\section{Thermoelectric coefficients as moments of the transport distribution function}

The electrical conductivity, the Seebeck coefficient and the electronic thermal conductivity of a band follow from one function of energy, $\Sigma(E)$. The derivation below starts from the Boltzmann equation and shows that the Seebeck coefficient measures the mean, and the Lorenz number the variance, of the energy at which charge is conducted. A model of n-type silicon then gives numbers.

\subsection{Premises and conventions}

\begin{enumerate}
\item The carriers occupy one band, or several equivalent valleys, with energy $E(\mathbf k)$ measured from the local band edge. Their velocity is $\mathbf v=\hbar^{-1}\nabla_{\mathbf k}E$, and $E(-\mathbf k)=E(\mathbf k)$. With several valleys, $\mathbf k$ is counted from the centre of each valley.
\item Each carrier has the signed charge $q$. For electrons $q=-e$ with $e>0$.
\item The state is steady, there is no magnetic field, and the electric field $\mathcal E$ and all gradients point along $x$. This is a principal axis: the averages of $v_xv_y$ and $v_xv_z$ over a surface of constant energy vanish.
\item Scattering is described by a relaxation time $\tau(E)\ge 0$ that depends on $\mathbf k$ through the energy alone.
\item The response is linear. Products of fields and gradients, and second derivatives of temperature and potential, are dropped.
\item The moments $L_0$, $L_1$ and $L_2$ defined below are finite, and $L_0>0$.
\end{enumerate}

The chemical potential $\mu$ is also measured from the local band edge. With the electrostatic potential $\phi$, where $\mathcal E=-d\phi/dx$, the electrochemical potential is $\bar\mu=\mu+q\phi$. The local equilibrium distribution is
\begin{equation}
f_0=\frac{1}{e^{(E-\mu)/k_BT}+1},
\label{eq:f0}
\end{equation}
where $\mu$ and $T$ may depend on $x$.

\subsection{Step 1: solve the Boltzmann equation}

In the steady state the distribution $f$ obeys
\begin{equation}
v_x\frac{\partial f}{\partial x}+\frac{q\mathcal E}{\hbar}\frac{\partial f}{\partial k_x}=-\frac{f-f_0}{\tau}.
\label{eq:bte}
\end{equation}
The difference $f-f_0$ is of first order in the field and the gradients. On the left-hand side it would contribute terms of second order, so $f$ is replaced there by $f_0$.

The function $f_0$ depends on position through the ratio $(E-\mu)/k_BT$. The chain rule gives
\begin{equation}
\frac{\partial f_0}{\partial x}=\left(-\frac{\partial f_0}{\partial E}\right)\left[\frac{d\mu}{dx}+\frac{E-\mu}{T}\frac{dT}{dx}\right],
\qquad
\frac{\partial f_0}{\partial k_x}=\hbar v_x\frac{\partial f_0}{\partial E}.
\label{eq:chain}
\end{equation}
The electric field and the gradient of $\mu$ enter together, so define the effective field
\begin{equation}
X=\mathcal E-\frac1q\frac{d\mu}{dx}=-\frac1q\frac{d\bar\mu}{dx}.
\label{eq:X}
\end{equation}
Inserting \eqref{eq:chain} into \eqref{eq:bte} and solving for the deviation yields
\begin{equation}
f-f_0=\tau v_x\left(-\frac{\partial f_0}{\partial E}\right)\left[qX-\frac{E-\mu}{T}\frac{dT}{dx}\right].
\label{eq:f1}
\end{equation}
Since $E$ is even in $\mathbf k$, $v_x$ is odd, and so is this deviation. It therefore changes neither the carrier density nor the energy density. The parameters $\mu$ and $T$ in $f_0$ are thus the ones fixed by the local densities.

\subsection{Step 2: form the two currents}

The charge current density is the sum of $qv_x$ over occupied states. For the heat current, the thermodynamic relation $T\,ds=du-\bar\mu\,dn$ is used, where $s$, $u$ and $n$ are the densities of entropy, total energy and carriers. Heat flow is accordingly the flow of total energy minus $\bar\mu$ times the flow of carriers. A carrier has total energy $E+q\phi$, so it transports the heat $E+q\phi-\bar\mu=E-\mu$. With two spin states,
\begin{equation}
j=q\int\frac{2\,d^3k}{(2\pi)^3}\,v_xf,\qquad
j_Q=\int\frac{2\,d^3k}{(2\pi)^3}\,v_x(E-\mu)f,
\label{eq:currents}
\end{equation}
with a sum over valleys where there are several. The part $f_0$ is even in $\mathbf k$ while $v_x$ is odd, so $f_0$ contributes to neither current.

After \eqref{eq:f1} is inserted, every remaining integrand contains $v_x^2\tau$ times a function of energy. The states can therefore be grouped by energy. Define the transport distribution function
\begin{equation}
\Sigma(E)=\int\frac{2\,d^3k}{(2\pi)^3}\,v_x^2\,\tau\,\delta\big(E-E(\mathbf k)\big)=g(E)\,\langle v_x^2\rangle_E\,\tau(E),
\label{eq:Sigma}
\end{equation}
where $g(E)$ is the density of states per volume and energy, with spin and valleys included, and $\langle\cdot\rangle_E$ is the average over states of energy $E$. Define also its moments
\begin{equation}
L_n=\int\Sigma(E)\,(E-\mu)^n\left(-\frac{\partial f_0}{\partial E}\right)dE.
\label{eq:Ln}
\end{equation}
The currents become
\begin{align}
j&=q^2L_0\,X-\frac{q}{T}L_1\frac{dT}{dx},\label{eq:j}\\
j_Q&=qL_1\,X-\frac1TL_2\frac{dT}{dx}.\label{eq:jq}
\end{align}
Each factor $q$ comes from charge, either as the transported quantity or in the driving force. Each factor $E-\mu$ comes from heat in the same two roles. This is why the same moment $L_1$ appears in both cross terms. By premise 3 the currents along $y$ and $z$ vanish.

\subsection{Step 3: read off the coefficients}

\textbf{Conductivity.} At uniform temperature $j=\sigma X$, so
\begin{equation}
\sigma=q^2L_0.
\label{eq:sigma}
\end{equation}

\textbf{Seebeck coefficient.} The convention is $X=S\,dT/dx$ at $j=0$. Setting \eqref{eq:j} to zero gives
\begin{equation}
S=\frac{L_1}{qTL_0}.
\label{eq:S}
\end{equation}
For electrons, $q$ is negative, so $S$ is negative when $L_1$ is positive.

\textbf{Electronic thermal conductivity.} The convention is $j_Q=-\kappa_e\,dT/dx$ at $j=0$. The effective field is then not zero but $S\,dT/dx$. Inserting it into \eqref{eq:jq} gives
\begin{equation}
j_Q=\left[\frac{L_1^2}{TL_0}-\frac{L_2}{T}\right]\frac{dT}{dx}
\quad\Longrightarrow\quad
\kappa_e=\frac1T\left(L_2-\frac{L_1^2}{L_0}\right).
\label{eq:kappae}
\end{equation}
If instead $X=0$, the same current equation gives the coefficient $\kappa_0=L_2/T$. From \eqref{eq:sigma} and \eqref{eq:S}, $TS^2\sigma=L_1^2/(TL_0)$, and hence
\begin{equation}
\kappa_e=\kappa_0-TS^2\sigma.
\label{eq:k0}
\end{equation}
The subtracted term is the heat carried back by the current that the open-circuit field drives.

\subsection{Step 4: interpret the moments as mean and variance}

The function
\begin{equation}
w(E)=\frac{\Sigma(E)}{L_0}\left(-\frac{\partial f_0}{\partial E}\right)
\label{eq:w}
\end{equation}
is nonnegative, because $g$, $v_x^2$, $\tau$ and $-\partial f_0/\partial E$ are nonnegative. Its integral is 1 by the definition of $L_0$. It is therefore a probability density: $w(E)\,dE$ is the fraction of the conductivity that comes from energies between $E$ and $E+dE$. Averages with this weight are written $\langle\cdot\rangle_w$. Equation \eqref{eq:S} then reads
\begin{equation}
qTS=\frac{L_1}{L_0}=\langle E-\mu\rangle_w .
\label{eq:mean}
\end{equation}
Define the Lorenz number by $\mathcal L=\kappa_e/(\sigma T)$. Dividing \eqref{eq:kappae} by $\sigma T=q^2TL_0$ gives
\begin{equation}
q^2T^2\mathcal L=\frac{L_2}{L_0}-\left(\frac{L_1}{L_0}\right)^2=\operatorname{Var}_w(E-\mu).
\label{eq:var}
\end{equation}
Two consequences follow. First, a variance cannot be negative, so $\kappa_e\ge0$. Second, a variance is unchanged by a shift of the variable, so $\operatorname{Var}_w(E-\mu)=\operatorname{Var}_w(E)$. The Lorenz number measures the width of the conducting energy window, and the Seebeck coefficient measures the distance of its mean from $\mu$.

\subsection{Step 5: bound the figure of merit}

Let the lattice contribute a thermal conductivity $\kappa_l\ge0$ in parallel with $\kappa_e$. The figure of merit is
\begin{equation}
zT=\frac{\sigma S^2T}{\kappa_e+\kappa_l}=\frac{S^2}{\mathcal L+\kappa_l/(\sigma T)}.
\label{eq:zT}
\end{equation}
The second form results from dividing numerator and denominator by $\sigma T$. For $\mathcal L>0$, dropping the nonnegative lattice term can only increase the fraction, so
\begin{equation}
zT\le\frac{S^2}{\mathcal L}=\frac{\langle E-\mu\rangle_w^2}{\operatorname{Var}_w(E)}.
\label{eq:bound}
\end{equation}
The charge has cancelled on the right-hand side. The same ratio fixes how strongly the open-circuit condition reduces heat conduction. Since \eqref{eq:k0} gives $\kappa_0=\sigma T(\mathcal L+S^2)$,
\begin{equation}
\frac{\kappa_e}{\kappa_0}=\frac{1}{1+S^2/\mathcal L}.
\label{eq:ratio}
\end{equation}

\subsection{Step 6: parabolic band with constant relaxation time}

Now take $N_v$ equivalent isotropic valleys with $E=\hbar^2k^2/2m$ and a constant $\tau$. Counting states in spherical shells gives
\begin{equation}
g(E)=\frac{N_v}{2\pi^2}\left(\frac{2m}{\hbar^2}\right)^{3/2}\sqrt E,\qquad E\ge0.
\label{eq:g}
\end{equation}
The squared speed is $v^2=2E/m$, and isotropy assigns one third of it to each axis. Therefore
\begin{equation}
\Sigma(E)=\frac{2\tau}{3m}\,E\,g(E)\propto E^{3/2}.
\label{eq:Sigmapar}
\end{equation}

\textbf{Carrier density.} Let $x=E/k_BT$ now denote the reduced energy, let $\eta=\mu/k_BT$, and define the normalised Fermi--Dirac integrals
\begin{equation}
F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{x^j\,dx}{e^{x-\eta}+1}.
\label{eq:Fj}
\end{equation}
Integrating $g f_0$ over energy and using $\Gamma(3/2)=\sqrt\pi/2$ gives
\begin{equation}
n=N_cF_{1/2}(\eta),\qquad N_c=2N_v\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2}.
\label{eq:n}
\end{equation}

\textbf{Conductivity.} Since $Eg\propto E^{3/2}$, its derivative is $\tfrac32g$. Integration by parts, with boundary terms that vanish at $E=0$ and $E\to\infty$, gives
\begin{equation}
L_0=\frac{2\tau}{3m}\int_0^\infty\frac32\,g f_0\,dE=\frac{n\tau}{m},\qquad \sigma=\frac{nq^2\tau}{m}.
\label{eq:drude}
\end{equation}

\textbf{Mean and variance.} The same integration by parts, for $r=0,1,2$, gives
\begin{equation}
\int_0^\infty x^{3/2+r}\left(-\frac{\partial f_0}{\partial x}\right)dx
=\Gamma\!\left(\tfrac52+r\right)F_{1/2+r}(\eta).
\label{eq:parts}
\end{equation}
Here $(\tfrac32+r)\,\Gamma(\tfrac32+r)=\Gamma(\tfrac52+r)$ was used. Dividing the cases $r=1$ and $r=2$ by the case $r=0$ yields
\begin{equation}
a_1=\langle x\rangle_w=\frac52\frac{F_{3/2}(\eta)}{F_{1/2}(\eta)},\qquad
a_2=\langle x^2\rangle_w=\frac{35}{4}\frac{F_{5/2}(\eta)}{F_{1/2}(\eta)}.
\label{eq:a}
\end{equation}
With $E-\mu=k_BT(x-\eta)$, equations \eqref{eq:mean} and \eqref{eq:var} become
\begin{equation}
S=\frac{k_B}{q}(a_1-\eta),\qquad
\mathcal L=\left(\frac{k_B}{q}\right)^2(a_2-a_1^2).
\label{eq:SL}
\end{equation}
The constant $\tau$, the mass and the number of valleys have cancelled. At fixed $\eta$ they affect $\sigma$, but neither $S$ nor $\mathcal L$.

\textbf{Nondegenerate limit.} For $\eta\to-\infty$ the occupation $1/(e^{x-\eta}+1)$ lies between $e^{\eta-x}(1-e^\eta)$ and $e^{\eta-x}$ for all $x\ge0$. Hence $F_j(\eta)/e^\eta\to1$ for each $j$ used here, and the ratios in \eqref{eq:a} tend to $a_1=5/2$ and $a_2=35/4$. The variance of $x$ tends to $35/4-25/4=5/2$, so
\begin{equation}
\mathcal L\to\frac52\left(\frac{k_B}{q}\right)^2,\qquad
S-\frac{k_B}{q}\left(\frac52-\eta\right)\to0.
\label{eq:nondeg}
\end{equation}
The bound $S^2/\mathcal L$ then grows without limit. For fixed $\kappa_l>0$, however, $zT\le\sigma S^2T/\kappa_l$. In this expression $\sigma$ falls as $e^\eta$ while $S^2$ grows as $\eta^2$, so $zT$ itself tends to zero.

\subsection{Numerical illustration: a model of n-type silicon}

Consider an electron density of 10¹⁹ cm$^{-3}$ at 300 K. The model assumes 6 equivalent isotropic valleys, an effective mass of 0.3 free-electron masses in each, and a relaxation time of 20 fs. For the lattice part $\kappa_l$ it adopts the compiled thermal conductivity of silicon, 130 W/(m K) (Ioffe Institute, temperature not stated). The results below belong to this model.

\textbf{Chemical potential.} Equation \eqref{eq:n} gives $N_c=$ 2.47 × 10¹⁹ cm$^{-3}$. Solving $F_{1/2}(\eta)=n/N_c$ numerically gives $\eta=$ −0.764, so $\mu$ lies 19.7 meV below the band edge.

\textbf{Mean and variance.} Equation \eqref{eq:a} gives $a_1=$ 2.68 and $a_2=$ 9.71. The mean of $E-\mu$ is 3.44 in units of $k_BT$, or 89.0 meV. The variance is 2.54 in units of $(k_BT)^2$, which corresponds to a standard deviation of 41.2 meV.

The conductivity weight $w(E)$ is plotted against energy for this model at 300 K and an electron density of 10¹⁹ cm$^{-3}$, with 6 valleys and an effective mass of 0.3 free-electron masses in each. The vertical lines mark $\mu$ and the mean energy $\langle E\rangle_w$; their separation of 89.0 meV equals $qTS$, while the spread of the curve about the mean sets $\mathcal L$. The weight peaks below its mean because it has a long tail towards high energies.

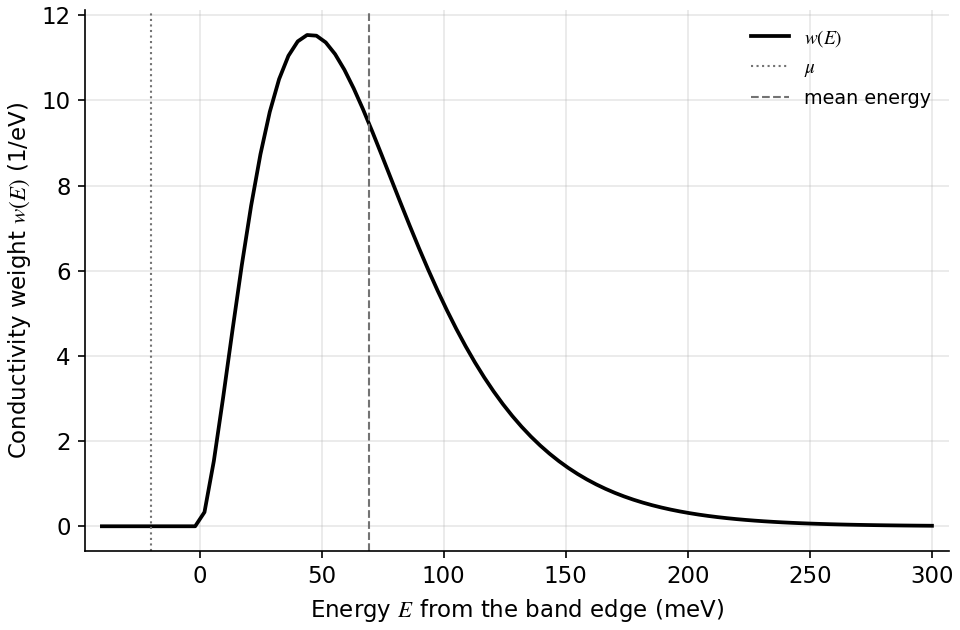

\textbf{Coefficients.} With $q=-e$, equations \eqref{eq:drude}, \eqref{eq:SL} and \eqref{eq:k0} give:

\begin{itemize}
\item $\sigma=$ 1.88 × 10⁴ S/m
\item $S=$ −0.297 mV/K
\item $\mathcal L=$ 1.89 × 10⁻⁸ V$^2$/K$^2$
\item $\kappa_e=\mathcal L\sigma T=$ 0.106 W/(m K)
\item $\kappa_0=$ 0.602 W/(m K)
\end{itemize}

\textbf{Figure of merit.} The electronic bound is $S^2/\mathcal L=$ 4.66. With the lattice term included, \eqref{eq:zT} gives $zT=$ 0.00381. The lattice conductivity is 1220 times the electronic one, and this ratio accounts for the gap between the two values: by \eqref{eq:zT}, $zT$ equals the bound divided by $1+\kappa_l/\kappa_e$.